Layer jump conditions and the junction law at any injection

Model and conventions

A semiconductor of constant permittivity ε fills −L ≤ x ≤ L and is in a steady state at uniform temperature T. The dopants are fully ionised and form an abrupt junction: the net doping is C = −N_A for x < 0 and C = N_D for x > 0. The plane x = 0 carries no sheet charge and no sheet recombination. The carriers obey Boltzmann statistics and the Einstein relation, with constant intrinsic density n_i and constant mobilities μ_n, μ_p.

The elementary charge is q > 0, the thermal voltage is V_T = k_B T/q, and a prime means d/dx. Current densities count positive along +x. With electrostatic potential ψ, quasi-Fermi potentials φ_n, φ_p and net recombination rate R,

n = n_i exp((ψ − φ_n)/V_T),  p = n_i exp((φ_p − ψ)/V_T),  (1)

εψ″ = q(n − p − C),  (2)

J_n = qμ_n(V_T n′ − nψ′),  J_p = −qμ_p(V_T p′ + pψ′),  (3)

J_n′ = qR,  J_p′ = −qR.  (4)

Both contacts are ohmic: n − p = C there, with φ_n = φ_p = V at x = −L and φ_n = φ_p = 0 at x = L. Forward bias means V > 0.

Problem 1. The small parameter

Express the currents through the quasi-Fermi potentials. Scale Poisson's equation with X = x/L and identify the parameter λ that multiplies its derivative.

Solution. From (1), V_T n′ = n(ψ′ − φ_n′) and V_T p′ = p(φ_p′ − ψ′). The terms in ψ′ cancel in (3):

J_n = −qμ_n n φ_n′,  J_p = −qμ_p p φ_p′.  (5)

Divide (2) by qN_D:

λ² d²(ψ/V_T)/dX² = (n − p − C)/N_D,  λ = L_D/L,  L_D = √(εV_T/(qN_D)).  (6)

L_D is the Debye length of the donor density. The permittivity is absent from (1), (4) and (5), so we define the limit λ → 0 by letting ε → 0 with all other data fixed. We take two premises for this limit.

(A) ψ, φ_n, φ_p and R have bounds that are independent of λ.

(B) For x ≠ 0 the potentials and currents converge. Their limit, the outer solution, is continuous on each side and has one-sided limits at x = 0.

These one-sided limits are the edge values, written f₋ on the p side and f₊ on the n side. The jump is [f] = f₊ − f₋. Neither premise compares the minority density with the doping, so the injection level is arbitrary.

Problem 2. The outer solution is neutral

Show that n − p = C in the outer solution. Solve this condition for ψ.

Solution. Multiply (6) by a smooth function χ(X) that vanishes outside a closed interval in the interior of one side. Integrate by parts twice:

λ² ∫ (ψ/V_T)(d²χ/dX²) dX = ∫ χ (n − p − C)/N_D dX.

By (A) the left side tends to 0. By (A), (B) and dominated convergence the right side tends to the same integral taken with the outer densities. Since χ is arbitrary, n − p = C on each side.

Define

m = √(np) = n_i exp((φ_p − φ_n)/(2V_T)),  θ = (ψ − (φ_n + φ_p)/2)/V_T.  (7)

Then (1) reads n = m exp(θ), p = m exp(−θ), and neutrality becomes 2m sinh θ = C. The sinh is monotonic and takes every real value, so there is one root. With S = n + p,

ψ = (φ_n + φ_p)/2 + V_T asinh(C/(2m)),  S = 2m cosh θ = √(C² + 4m²).  (8)

In the outer solution ψ is thus an algebraic function of φ_n, φ_p and the local doping.

Problem 3. The jump conditions

(a) Bound the currents independently of λ. (b) Show that the currents and quasi-Fermi potentials do not jump. (c) Extend the result to a plane junction with fields that also vary along the plane.

Solution. (a) By (A) and (1) there are constants with 0 < n_min ≤ n ≤ n_max and |R| ≤ R_max. The potential φ_n falls by V over the length 2L, so by the mean value theorem φ_n′ = −V/(2L) at some point. There (5) gives |J_n| ≤ qμ_n n_max |V|/(2L). By (4), J_n changes by at most 2qLR_max over the device. Hence, at every x,

|J_n| ≤ J_max = qμ_n n_max |V|/(2L) + 2qLR_max.

(b) Integrate (4), and (5) solved for φ_n′, from −h to h:

|J_n(h) − J_n(−h)| ≤ 2hqR_max,  |φ_n(h) − φ_n(−h)| ≤ 2hJ_max/(qμ_n n_min).  (9)

The right sides do not contain λ. Let λ → 0 at fixed h, then let h → 0. The same steps apply to the holes, and

[φ_n] = [φ_p] = 0,  [J_n] = [J_p] = 0.  (10)

Because the currents are bounded, the integrated form of (5) also passes to the limit. The outer solution therefore obeys (5) on each side.

(c) Keep (A) and (B). Assume in addition that the current vectors are bounded independently of λ, and that the outer potentials are continuously differentiable up to the plane on each side. Integration of (5) along the normal gives [φ_n] = [φ_p] = 0 as before.

Apply the divergence theorem to div J_n = qR in a box of thickness 2h that straddles an arbitrary patch of the plane. The volume term and the flux through the side walls are O(h). The fluxes through the two faces are therefore equal as h → 0, so the normal component of J_n is continuous. The same holds for J_p.

The tangential component is −qμ_n n times the tangential gradient of φ_n. That gradient is the same on both sides, so the tangential electron current changes by the factor n₊/n₋ across the junction. The tangential hole current changes by p₊/p₋.

Problem 4. The junction law

Define the junction splitting U = φ_p − φ_n at x = 0. Find the edge densities as functions of U. Find their forms at low and high injection, and the error of the low-injection form.

Solution. By (10), U has the same value at both edges. So has the product np = m₀², where m₀ = n_i exp(U/(2V_T)). At the n-side edge neutrality gives n₊ = p₊ + N_D, and at the p-side edge p₋ = n₋ + N_A. Hence the junction law:

p₊(p₊ + N_D) = n_i² exp(U/V_T),  n₋(n₋ + N_A) = n_i² exp(U/V_T).  (11)

Each quadratic has one positive root. On the n side,

p₊ = √(N_D²/4 + m₀²) − N_D/2 = 2m₀²/(N_D + √(N_D² + 4m₀²)).  (12)

Replacing N_D by N_A gives n₋.

Low injection, m₀ ≪ N_D: p₊ approaches p_low = (n_i²/N_D) exp(U/V_T). Dividing (11) by p₊N_D gives the relative error of this form at any U:

p_low/p₊ − 1 = p₊/N_D.  (13)

So p_low is too large, by a fraction equal to the injection ratio η = p₊/N_D. By (11) a given η is reached at U = V_T ln(η(1 + η)N_D²/n_i²).

High injection, m₀ ≫ N_D: expanding (12) gives p₊ = m₀ − N_D/2 + O(N_D²/m₀). The leading term grows as exp(U/(2V_T)).

Between the two limits, take the logarithm of (11) and differentiate:

dU/d(ln p₊) = V_T (2p₊ + N_D)/(p₊ + N_D).

This slope rises monotonically from V_T to 2V_T as p₊ increases.

Problem 5. The jump of ψ

Find [ψ], show that it is positive at every finite U, and relate it to the edge densities.

Solution. In (8) the quantities φ_n, φ_p and m are continuous at x = 0, while C jumps from −N_A to N_D. The edge values of θ are θ₊ = asinh(N_D/(2m₀)) and θ₋ = −asinh(N_A/(2m₀)). Therefore

[ψ] = V_T(θ₊ − θ₋) = V_T {asinh(N_D/(2m₀)) + asinh(N_A/(2m₀))}.  (14)

Both terms are positive and decrease as U grows. From n = m₀ exp(θ) and p = m₀ exp(−θ),

n₊/n₋ = p₋/p₊ = exp([ψ]/V_T).

Also [ψ] = V_T ln(n₊p₋/m₀²). Insert n₊ = N_D + p₊ and p₋ = N_A + n₋, and define V_bi = V_T ln(N_A N_D/n_i²):

[ψ] = V_bi − U + V_T ln((1 + p₊/N_D)(1 + n₋/N_A)).  (15)

With low injection on both sides the logarithm tends to 0 and [ψ] approaches V_bi − U. With high injection on both sides, (14) gives [ψ] ≈ V_T(N_A + N_D)/(2m₀), which tends to 0 from above.

Problem 6. The layer that carries the jump

Stretch the coordinate to ξ = x/L_D. Show that one layer profile joins θ₋ to θ₊. Find its peak field and the decay lengths of its tails.

Solution. A fixed ξ corresponds to a distance |x| = λL|ξ|. By the argument of (9), φ_n and φ_p change by O(λ) over that distance. To leading order they are constant in the layer, m = m₀, and (6) becomes

d²θ/dξ² = (2m₀ sinh θ − C)/N_D.  (16)

Matching to the outer solution requires θ → θ₋ as ξ → −∞ and θ → θ₊ as ξ → +∞, with vanishing slope. Without sheet charge, θ and its slope are continuous at ξ = 0.

Multiply (16) by dθ/dξ and integrate from the far end of each side:

(dθ/dξ)² = 2G(θ)/N_D,  (17)

where G = G₊ for ξ > 0, G = G₋ for ξ < 0, and

G₊(θ) = 2m₀(cosh θ − cosh θ₊) − N_D(θ − θ₊),

G₋(θ) = 2m₀(cosh θ − cosh θ₋) + N_A(θ − θ₋).

Each function is strictly convex and vanishes together with its derivative at its own edge value. It is positive elsewhere, so θ is monotonic on each side.

Continuity of the slope requires G₊(θ₀) = G₋(θ₀), where θ₀ is the value at ξ = 0. The difference G₊ − G₋ is linear in θ, positive at θ₋ and negative at θ₊. It has one root, which lies between them:

θ₀ = (N_D θ₊ + N_A θ₋ + S₋ − S₊)/(N_A + N_D).  (18)

The profile then follows from ξ = ∫ dθ/√(2G/N_D), taken from θ₀ to θ.

Near θ₊, G₊ ≈ S₊(θ − θ₊)²/2, so θ approaches θ₊ exponentially; likewise on the p side. G₋ rises from θ₋ to θ₀ and G₊ falls from θ₀ to θ₊, so the field magnitude peaks at x = 0. The decay lengths in x and the peak field are

ℓ₊ = L_D √(N_D/S₊),  ℓ₋ = L_D √(N_D/S₋),  E₀ = (V_T/L_D) √(2G₊(θ₀)/N_D).  (19)

By Gauss's law the n half of the layer holds the charge εE₀ per area and the p half holds −εE₀. At fixed U the width scales as λ and the field as 1/λ. The integral of the field magnitude stays equal to [ψ].

Problem 7. Splitting and terminal voltage

Take N_A = N_D = N and R = 0. Use the jump conditions to find the currents and the terminal voltage V as functions of U in the limit λ → 0.

Solution. By (4) and (10) each current has one constant value throughout the device. Put g_n = J_n/(qμ_n V_T) and g_p = J_p/(qμ_p V_T). Then (5) reads φ_n′ = −V_T g_n/n and φ_p′ = −V_T g_p/p.

The equations and contact conditions are unchanged when ψ(x), φ_n(x), φ_p(x) are replaced by V − ψ(−x), V − φ_p(−x), V − φ_n(−x). This map exchanges n with p and g_n with g_p. We seek the solution with this symmetry, so g_n = g_p = g.

On the n side, (7) and neutrality give

(np)′ = np(φ_p′ − φ_n′)/V_T = −g(n − p) = −gN.

The product np thus falls linearly, from m₀² at the edge to n_i² at the contact. Hence

g = n_i²(exp(U/V_T) − 1)/(NL),  J_n = qμ_n V_T g,  J_p = qμ_p V_T g.  (20)

Let Δ be the fall of φ_n across the n side, Δ = V_T g ∫ dx/n from 0 to L. Since np = p(p + N), we have g dx = −(2p + N) dp/N. Let p_c be the hole density at the n contact, given by (12) with n_i in place of m₀. Then

Δ = (V_T/N) ∫ (2p + N)/(p + N) dp, from p_c to p₊.

The contact value φ_n(L) = 0 gives φ_n(0) = Δ, and the symmetry gives φ_p(0) = V − Δ. Their difference is U, so

V = U + 2Δ,  Δ = V_T {2(p₊ − p_c)/N − ln((p₊ + N)/(p_c + N))}.  (21)

With the slope found in Problem 4, dV/dU = 1 + 2p₊/N > 0. Each V therefore belongs to one U, and V > U under forward bias. The voltage in the junction law (11) is U; the remainder 2Δ falls across the two neutral regions.

Problem 8. The jumps at first order in λ

For the diode of Problem 7, assume that the outer and layer solutions have expansions in λ that match term by term. Continue the two outer branches to x = 0 and find the jumps of φ_p and φ_n at first order.

Solution. Since λ enters (6) squared, the outer branches are still neutral at first order. To this order the change of φ_p across the layer is the integral of −V_T g/p, taken with the leading layer density p = m₀ exp(−θ).

The continued outer branches account for the same integral with θ replaced by θ_out, where θ_out = θ₋ for x < 0 and θ_out = θ₊ for x > 0. The jump is the difference:

[φ_p] = −(V_T g/m₀) ∫ (exp(θ) − exp(θ_out)) dx, over the whole layer.

For equal dopings θ₋ = −θ₊, (18) gives θ₀ = 0, and the profile θ is odd in x. Fold the integral onto x > 0. It becomes 2∫(cosh θ − cosh θ₊) dx = −(S₊/m₀)d, where by (17)

d = L_D ∫ (1 − cosh θ/cosh θ₊) dθ/√(2G₊(θ)/N), from 0 to θ₊.  (22)

Numerator and root both vanish linearly at θ₊, so d is finite and positive. For φ_n the integrand contains exp(−θ), and folding gives the same integral. With (20),

[φ_n] = [φ_p] = V_T (1 − exp(−U/V_T)) (S₊/N)(d/L).  (23)

At fixed U the ratio d/L is proportional to λ, so (10) is recovered as λ → 0. The two jumps are equal, so in this diode both edges still share one splitting U and (11) holds through first order. Adding the falls of φ_p from contact to contact now gives V = U + 2Δ − [φ_p].

Problem 9. A silicon diode

A model silicon diode at T = 300 K has N_D = 10¹⁶ cm⁻³ and a junction splitting U = 0.6 V. The relative permittivity is 11.7 (compiled value, Ioffe Institute). The following are assumed model parameters: n_i = 10¹⁰ cm⁻³, N_A = N_D, L = 10 μm, μ_n = 1000 cm²/(V s), μ_p = 400 cm²/(V s) and R = 0. Results that rest on them are the model's.

Find (a) λ, (b) the densities at the n-side edge, (c) the jump of ψ and the layer field, (d) the currents and terminal voltage, (e) the first-order jumps, and (f) the behaviour at other splittings.

Solution. (a) V_T = 25.85 mV. From (6), L_D = 40.9 nm and λ = 0.00409.

(b) The right side of (11) is m₀² = 1.20 × 10³⁰ cm⁻⁶, so m₀ = 1.10 × 10¹⁵ cm⁻³. From (12) and neutrality,

p₊ = 1.187 × 10¹⁴ cm⁻³,  n₊ = 1.012 × 10¹⁶ cm⁻³.

The low-injection form gives p_low = 1.201 × 10¹⁴ cm⁻³. It is too large by 1.19 %, which equals the injection ratio p₊/N_D as (13) requires.

(c) Here θ₊ = −θ₋ = 2.22, and (14) gives [ψ] = 114.9 mV. With V_bi = 714.3 mV, the low-injection value is V_bi − U = 114.3 mV. The logarithm in (15) supplies the difference of 0.61 mV. From (19), the peak field is E₀ = 10.6 kV/cm and both tails decay over 40.4 nm.

(d) From (20), J_n = 0.497 A/cm² and J_p = 0.199 A/cm², each the same on both sides of the layer. From (21), the neutral regions take 2Δ = 0.617 mV, so V = 600.62 mV in the limit λ → 0.

(e) Quadrature of (22) gives d = 62.2 nm. By (23) each quasi-Fermi potential jumps by 0.165 mV at first order. This is less than a hundredth of V_T and less than a hundredth of [ψ]. At the same U it lowers the terminal voltage to 600.45 mV.

(f) Equations (12), (14) and (21) give, for λ → 0:

U = 0.5 V:  p₊ = 2.51 × 10¹² cm⁻³,  [ψ] = 214.3 mV,  V = 0.500 V

U = 0.6 V:  p₊ = 1.19 × 10¹⁴ cm⁻³,  [ψ] = 114.9 mV,  V = 0.601 V

U = 0.7 V:  p₊ = 4.08 × 10¹⁵ cm⁻³,  [ψ] = 32.0 mV,  V = 0.725 V

U = 0.8 V:  p₊ = 4.77 × 10¹⁶ cm⁻³,  [ψ] = 4.9 mV,  V = 1.202 V

By (13), the error of p_low reaches one tenth at U = 0.657 V. At U = 0.732 V the injection ratio is 1 and p_low is twice p₊. In the last row U exceeds V_bi and p₊ exceeds N_D, while [ψ] remains positive. The splitting of 0.6 V lies below both thresholds, with p₊/N_D = 0.0119.

The edge hole density p₊ from (12) is plotted against U with its two limiting forms, for N_D = 10¹⁶ cm⁻³, n_i = 10¹⁰ cm⁻³ and T = 300 K. It follows p_low, which grows as exp(U/V_T), up to about the first threshold, U = 0.657 V. It then bends over, passes N_D at U = 0.732 V and approaches m₀, which grows only as exp(U/(2V_T)).

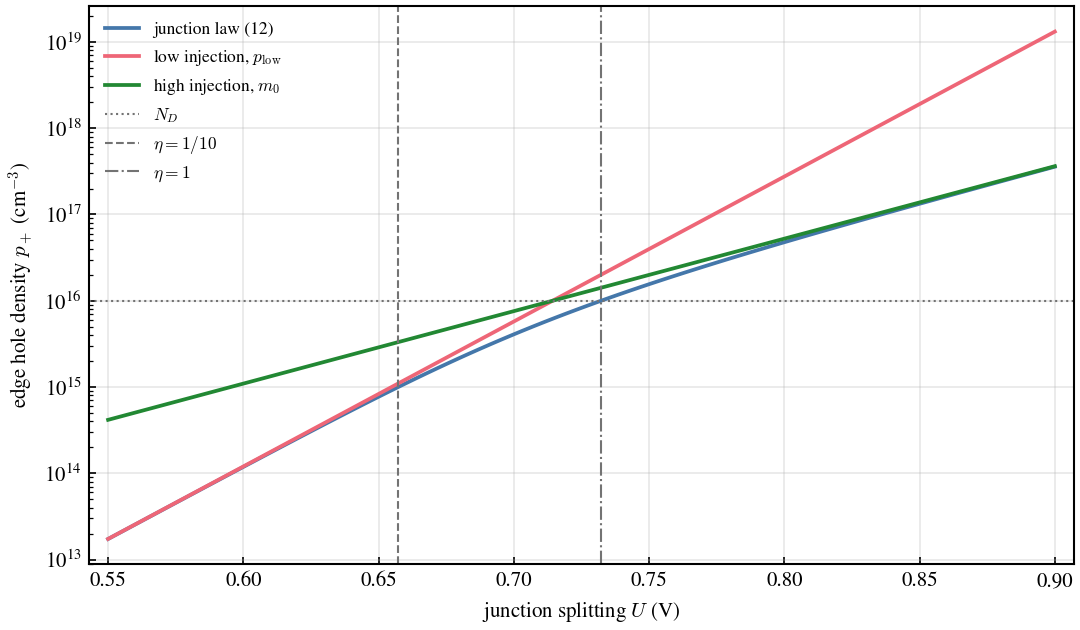

